\section*{Half-cycle mass ratio in metal ALD}

\textbf{Statement.} Let each cycle consist of a metal pulse A and a coreactant pulse B, each followed by a purge, with the film mass read after each purge. Let $m_A$ and $m_B$ be the masses of the surface groups present after A and after B, both \emph{per metal atom deposited in one cycle}, and let $M$ be the mass of one metal atom. In steady growth
\begin{equation}
R_A\equiv\frac{\Delta m_A}{\Delta m_{\mathrm{cycle}}}=1+\frac{m_A-m_B}{M},\qquad
R_B\equiv\frac{\Delta m_B}{\Delta m_{\mathrm{cycle}}}=\frac{m_B-m_A}{M}.
\end{equation}
A mass gain counts as positive. Molar masses may replace all three masses, since the ratios are unchanged.

\textbf{Premises.} All metal is deposited in pulse A and none is lost in pulse B. The surface groups after a given pulse are the same in every cycle, and the growing film retains metal alone beneath them.

\textbf{Model system.} Pt grows from MeCpPtMe$_3$ (pulse A) and O$_2$ (pulse B). A site is one surface Pt atom, and the number of sites per area stays constant. The model assumes that $g=$ 0.2 Pt atoms are deposited per site and cycle. It also assumes a hydrogen-free carbon residue of $\theta_C=$ 0.8 C atoms per site after pulse A, with no O left, and $\theta_O=$ 0.25 adsorbed O atoms per site after pulse B, with no C left. The atomic masses are $M=$ 195.084 amu for Pt, $M_C=$ 12.011 amu for C and $M_O=$ 15.999 amu for O.

The group masses per site are
\begin{equation}
q_A=\theta_C M_C,\qquad q_B=\theta_O M_O,
\end{equation}
which gives $q_A=$ 9.61 amu and $q_B=$ 4.00 amu.

\subsection*{Wrong attempt: masses per site}

\emph{This attempt is wrong.} The groups left by the two pulses have masses $q_A$ and $q_B$, so set
\begin{equation}
m_A=q_A,\qquad m_B=q_B .
\end{equation}
The statement then gives
\begin{equation}
R_A^{\mathrm{wrong}}=1+\frac{q_A-q_B}{M},\qquad
R_B^{\mathrm{wrong}}=\frac{q_B-q_A}{M},
\end{equation}
with the values $R_A^{\mathrm{wrong}}=$ 1.029 and $R_B^{\mathrm{wrong}}=-$0.029.

\subsection*{Symptom}

The two wrong ratios add up to 1, so their sum does not reveal the error. The mass lost in the O$_2$ pulse does. One cycle adds $gM$ per site, so the wrong ratio predicts a loss of
\begin{equation}
-R_B^{\mathrm{wrong}}\,gM=g\,(q_A-q_B)
\end{equation}
per site, or 1.12 amu. But replacing the carbon residue by adsorbed O changes the mass per site by $q_B-q_A$, which is a loss of 5.61 amu. The attempt contradicts the coverages it started from.

\subsection*{Faulty line}

The fault is $m_A=q_A$, $m_B=q_B$. It equates a mass per site with a mass per deposited atom, which requires $g=1$ when $q_A\neq q_B$ if the ratios are to be right. A site receives $g$ atoms per cycle, so the correct conversion is
\begin{equation}
m_A=\frac{q_A}{g},\qquad m_B=\frac{q_B}{g}.
\end{equation}

\subsection*{Mended derivation}

Let $W_0$ be the constant mass per site of the substrate and any earlier film. After the two pulses of cycle $k$, the total masses per site are
\begin{equation}
W_A(k)=W_0+kgM+q_A,\qquad W_B(k)=W_0+kgM+q_B .
\end{equation}
Pulse A of cycle $k$ starts from the surface left by pulse B of cycle $k-1$. Hence
\begin{align}
\Delta m_A&=W_A(k)-W_B(k-1)=gM+q_A-q_B,\\
\Delta m_B&=W_B(k)-W_A(k)=q_B-q_A,\\
\Delta m_{\mathrm{cycle}}&=\Delta m_A+\Delta m_B=gM .
\end{align}
Multiplying by the number of sites per area turns these into areal masses, and that factor cancels in the ratios:
\begin{equation}
R_A=1+\frac{q_A-q_B}{gM},\qquad R_B=\frac{q_B-q_A}{gM}.
\end{equation}
With $m_A=q_A/g$ and $m_B=q_B/g$ this is the statement. $\square$

For the model, $R_A=$ 1.144 and $R_B=-$0.144.

\subsection*{Size of the error}

The slip multiplies the departure of $R_A$ from 1, and likewise $R_B$, by $g$:
\begin{equation}
\frac{R_A^{\mathrm{wrong}}-1}{R_A-1}=\frac{R_B^{\mathrm{wrong}}}{R_B}=g .
\end{equation}
In the model, $R_A$ comes out too low by 0.115.

The plot below shows the correct and the wrong $R_A$ against $g$, with the coverages held at $\theta_C=$ 0.8 and $\theta_O=$ 0.25; the vertical line marks the model's $g=$ 0.2. The wrong ratio does not depend on $g$, while the correct one rises ever more steeply as $g$ falls. The two meet at $g=1$, where a mass per site is also a mass per deposited atom.

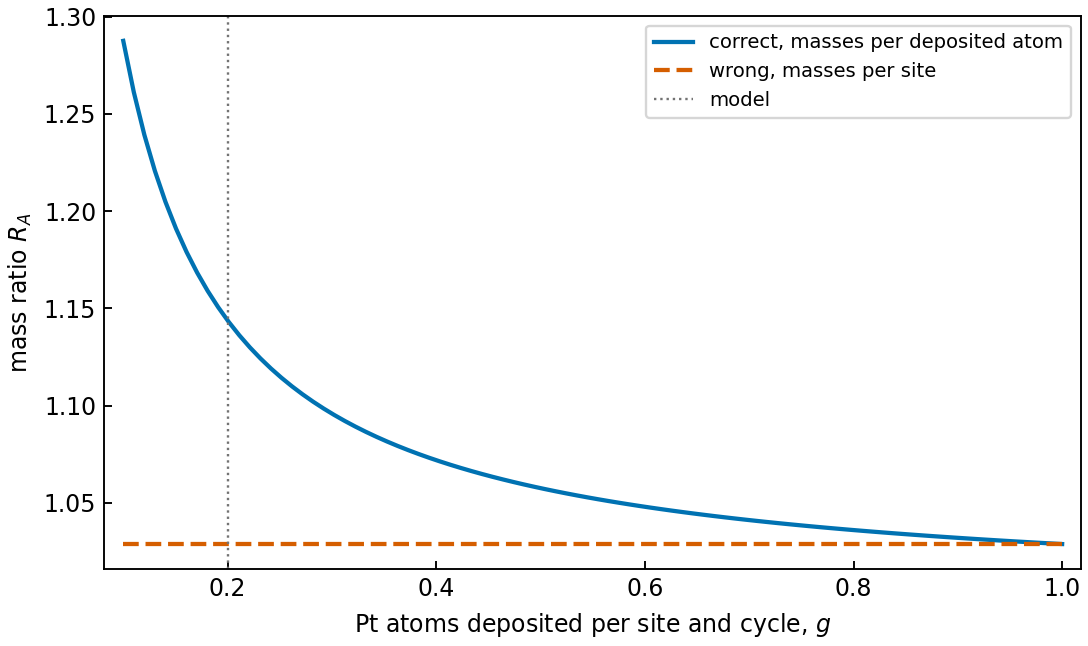

The slip also distorts a mechanism inferred from a mass reading. Suppose the reading equals the correct $R_B$ and $\theta_O$ is known. The wrong relation then returns a carbon coverage
\begin{equation}
\theta_C^{\mathrm{wrong}}=\frac{\theta_O M_O-M R_B}{M_C},
\end{equation}
which is 2.67 C atoms per site, where the model contains 0.8.

\textbf{What the ratio tests.} Solving the statement for the group masses gives
\begin{equation}
m_A-m_B=M\,(R_A-1).
\end{equation}
Adding the same mass to $m_A$ and $m_B$ leaves both ratios unchanged. The reading therefore tests the difference that a proposed mechanism predicts, and does not fix the carbon residue and the adsorbed O separately.